Ballistic decay length in a cylindrical hole

RESULT

A precursor enters a deep cylindrical hole of diameter d. It flies freely from wall to wall and is lost with a constant probability s at each wall collision. The axial displacement x of one flight has the second moment

⟨x²⟩ = 2d²/3.

Let J(z) be the flux onto the wall at depth z and J₀ the flux through the mouth. As s → 0 at a fixed value of z/λ,

J(z)/J₀ → exp(−z/λ), with λ = d/√(3s).

The same λ follows from Knudsen diffusion with D = d v̄/3, where v̄ is the mean thermal speed. The range of depths in which z/λ stays bounded while s → 0 is called the main part of the profile.

PREMISES AND CONVENTIONS

(a) The hole is a straight circular cylinder of constant diameter d. It occupies z ≥ 0, has its mouth at z = 0 and is idealised as infinitely deep.

(b) Molecules do not collide with each other inside the hole.

(c) The gas above the mouth is isotropic. It sends J₀ molecules per unit area and time through the mouth.

(d) At each wall collision a molecule is lost with probability s, where 0 < s < 1. The value of s depends neither on position nor on time, coverage or direction of incidence.

(e) A molecule that is not lost leaves from the point where it landed, in a direction independent of its arrival. The probability of a direction within the solid angle dΩ is (cos χ/π) dΩ, where χ is the angle to the inward wall normal (cosine law).

(f) The state is stationary. J(z) counts all molecules that strike the wall per unit area and time, whether or not they are lost.

The comparison with diffusion uses one further premise: molecules leave the wall with the speed distribution of a thermal flux at the wall temperature.

PROOF

Step 1. One flight

Take a point on the wall. Let θ be the angle between the flight direction and the +z axis. Let φ be the angle, within the cross-section, between the projected direction and the inward normal, so that −π/2 < φ < π/2. Then

cos χ = sin θ cos φ and dΩ = sin θ dθ dφ.

By the cosine law, the probability density in θ and φ is

p(θ, φ) = (1/π) sin²θ cos φ, for 0 < θ < π.

It is normalised, because ∫ sin²θ dθ = π/2 and ∫ cos φ dφ = 2.

Projected onto the cross-section, the flight is a chord of a circle of diameter d. This chord makes the angle φ with the diameter through the starting point, so its length is d cos φ. The projection shortens the flight by the factor sin θ. The flight length ℓ and the axial displacement x are therefore

ℓ = d cos φ / sin θ,
x = ℓ cos θ = d cos φ cot θ.

Let K(x) be the probability density of x. This is the wall-to-wall kernel. Replacing θ by π − θ changes the sign of x and leaves p unchanged, so K is even and ⟨x⟩ = 0.

Step 2. The second moment

Insert x² = d² cos²φ cos²θ / sin²θ into the average over p. The factor sin²θ cancels:

⟨x²⟩ = (d²/π) ∫ cos³φ dφ ∫ cos²θ dθ.

The first integral, from −π/2 to π/2, is 4/3. The second, from 0 to π, is π/2. Hence

σ² ≡ ⟨x²⟩ = (d²/π)(4/3)(π/2) = 2d²/3.   (1)

Step 3. The balance of wall fluxes

A wall ring of width dz′ at depth z′ re-emits (1 − s) J(z′) πd dz′ molecules per unit time. The fraction K(z − z′) dz of them lands on the ring of width dz at z. A straight flight between two points of the hole wall stays inside the hole, so the kernel of the infinite cylinder applies. Division by the area πd dz gives the re-emitted part of the flux:

(1 − s) ∫₀^∞ K(z − z′) J(z′) dz′.

The direct flux from the mouth follows from a substitution. Replace the outer gas by an imaginary continuation of the cylinder to z < 0, whose wall emits J₀ per unit area by the cosine law. Trace a ray that enters the hole backwards through the mouth. Unless it is parallel to the axis, it meets this imaginary wall. Parallel rays form a set of zero solid angle and carry no flux.

The flux per unit solid angle and unit area normal to the ray is J₀/π at the imaginary wall and stays constant along a free ray. The isotropic gas of premise (c) supplies the same value J₀/π in the mouth. The two sources therefore give the same direct flux at z, namely J₀ Q(z) with

Q(z) = ∫_z^∞ K(x) dx.

With u(z) = J(z)/J₀ the balance reads

u(z) = Q(z) + (1 − s) ∫₀^∞ K(z − z′) u(z′) dz′.   (2)

Equation (2) has one bounded solution. The difference w of two bounded solutions obeys sup|w| ≤ (1 − s) sup|w|, since K integrates to at most 1 over the half-line. This forces w = 0.

Step 4. The flux as an average over a random walk

Consider a walk on the whole z axis that starts at z ≥ 0 and makes independent steps with density K. Let N be the number of steps up to and including the first one that ends at a negative position. N is finite with probability 1, because a symmetric walk with nonzero steps of finite variance takes arbitrarily large negative values. Define

U(z) = E[(1 − s)^(N−1)],

where E denotes the average over walks.

Separate the first step. It ends at a negative position with probability Q(z), because K is even. Then N = 1 and the contribution is 1. If it ends at z′ ≥ 0, the walk starts afresh from there with one step already counted, and the contribution is (1 − s) U(z′). Adding both cases gives

U(z) = Q(z) + (1 − s) ∫₀^∞ K(z − z′) U(z′) dz′.

This is equation (2). Since U is bounded, uniqueness gives u = U:

J(z)/J₀ = E[(1 − s)^(N−1)].   (3)

The walk traces molecules back from the wall point to the mouth. Each intermediate wall collision contributes one survival factor 1 − s.

Step 5. The limit of small loss

Let Sₙ be the sum of the first n steps, and fix y = z/λ = z√(3s)/d. Count time as t = sn and rescale lengths by √s. The starting height becomes

√s z = y d/√3,

which does not depend on s.

The steps are independent, have zero mean and have the finite variance σ². By Donsker's theorem, the rescaled path √s Sₙ, taken as a function of t, converges in distribution to σB(t) as s → 0. Here B is standard Brownian motion with B(0) = 0 and variance t.

The walk leaves the half-line when its rescaled displacement falls below −y d/√3. A Brownian path that reaches a level passes below it immediately afterwards, with probability 1. The first-passage time is therefore a continuous function of the path with probability 1, and sN converges in distribution to

τ = first time at which B(t) = −b, with b = y d/(√3 σ).

For T = sN the weight in equation (3) is (1 − s)^(T/s − 1). As s → 0 this function of T converges uniformly on T ≥ 0 to exp(−T). Hence

J(z)/J₀ → E[exp(−τ)].   (4)

The average in (4) follows from the process

M(t) = exp(−√2 B(t) − t).

B(t) is Gaussian with variance t, so E[exp(−√2 B(t))] = exp(t) and E[M(t)] = 1. Because the increments of B are independent, M is a martingale. Up to the time τ one has B ≥ −b, so M is bounded by exp(√2 b). The optional stopping theorem then applies at τ, where B = −b:

1 = E[M(τ)] = exp(√2 b) E[exp(−τ)].

Therefore E[exp(−τ)] = exp(−√2 b). Equation (1) gives σ = d√(2/3), hence

√2 b = √2 y d / (√3 · d√(2/3)) = y.

The limit of the flux is

J(z)/J₀ → exp(−y) = exp(−z/λ), with λ = σ/√(2s) = d/√(3s).   (5)

This proves the stated decay law, including its prefactor of 1.

Step 6. A reading of the decay length

Let a molecule start on the wall of a cylinder that is infinite in both directions, and let it be lost with probability s at each landing. The number of flights until loss has the mean 1/s and is independent of the displacements. The displacements have zero mean and are mutually independent, so the cross terms in the squared total displacement average to zero. The mean square distance between start and loss is

σ²/s = 2d²/(3s) = 2λ².

The length λ thus grows as the square root of the mean number of flights.

Step 7. Why the law refers to the main part

For z > 0, a flight has x > z when θ < θ₀, where tan θ₀ = d cos φ/z. The integral of sin²θ from 0 to θ₀ is (θ₀ − sin θ₀ cos θ₀)/2, which tends to θ₀³/3 for small θ₀. For z ≫ d one has θ₀ ≈ d cos φ/z, so to leading order

Q(z) ≈ (1/π) ∫ cos φ · d³cos³φ/(3z³) dφ = d³/(3πz³) · 3π/8 = d³/(8z³).   (6)

The second term on the right of equation (2) is not negative, so u(z) ≥ Q(z). At fixed s, the flux at z → ∞ therefore falls no faster than z⁻³ and eventually exceeds every decaying exponential. The length λ describes the profile at fixed z/λ with s → 0. It is not the decay law for z → ∞ at fixed s.

AGREEMENT WITH KNUDSEN DIFFUSION

First find D for a long cylinder without loss. The mean flight length is

⟨ℓ⟩ = (d/π) ∫ cos²φ dφ ∫ sin θ dθ = (d/π)(π/2)(2) = d.

Molecules leaving the wall have the speed distribution of a thermal flux, in which the Maxwell distribution f(c) of speeds in the gas is weighted by c. The mean inverse speed is then

⟨1/c⟩ = ∫ f(c) dc / ∫ c f(c) dc = 1/v̄.

Speed and direction are independent, so the mean flight time is ⟨ℓ⟩⟨1/c⟩ = d/v̄. Over a long time t a molecule makes on average t v̄/d flights, to leading order in t. Each adds σ² to its mean square displacement. Setting this displacement equal to 2Dt gives

D = σ² v̄/(2d) = d v̄/3.   (7)

Now let n(z) be the gas density and let the loss be weak. The diffusion description takes the gas as locally isotropic, so the wall flux is n v̄/4. In a slice of thickness dz, the net diffusive supply equals the loss at the wall:

(πd²/4) D n″ dz = πd dz · s n v̄/4.

Division by (πd²/4) dz gives D n″ = s v̄ n/d. The solution that stays bounded in the deep hole is proportional to exp(−z/λ), with

λ² = D d/(s v̄) = d²/(3s).

The speed cancels, and λ agrees with equation (5).

NUMERICAL ILLUSTRATION

Consider a model of a decomposing Ru precursor in a capacitor hole of diameter d = 30 nm, with an assumed loss probability s = 0.0005 per wall collision. The hole is treated as infinitely deep, and the limiting law (5) is used at this value of s. The decay length is

λ = d/√(3s) = 775 nm,

or 25.8 hole diameters. At a depth of 600 nm the law gives

J/J₀ = exp(−z/λ) = 0.461.

The flux falls to half of J₀ at z = λ ln 2 = 537 nm. Decomposition consumes sJ molecules per unit wall area and time. With constant s, the decomposition rate in this model therefore has the same depth profile as the flux and is also halved at that depth.

Step 5 is illustrated by plotting its limiting law (5) against depth for d = 30 nm, with s = 0.0005 and with values ten times smaller and ten times larger. From the smallest to the largest s, the depth at which the flux has fallen to half of J₀ shrinks from 1700 nm to 170 nm, a factor of 10 for a hundredfold increase in s.

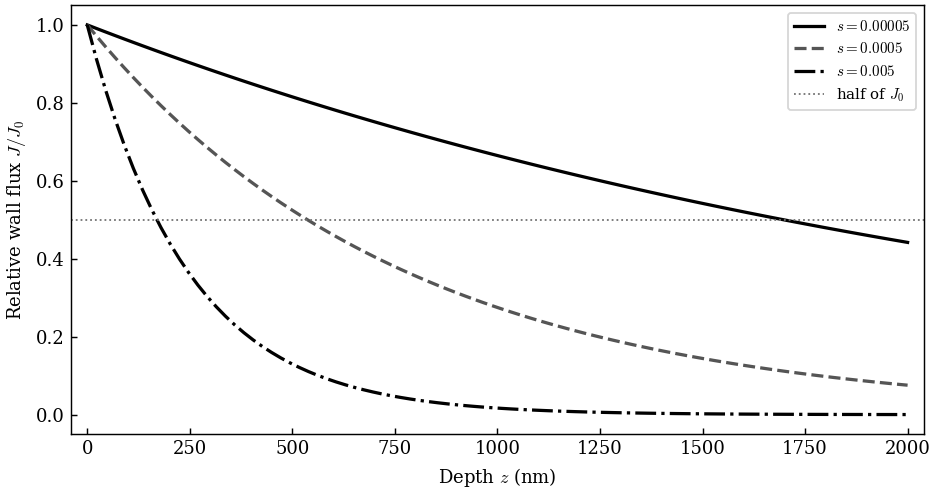

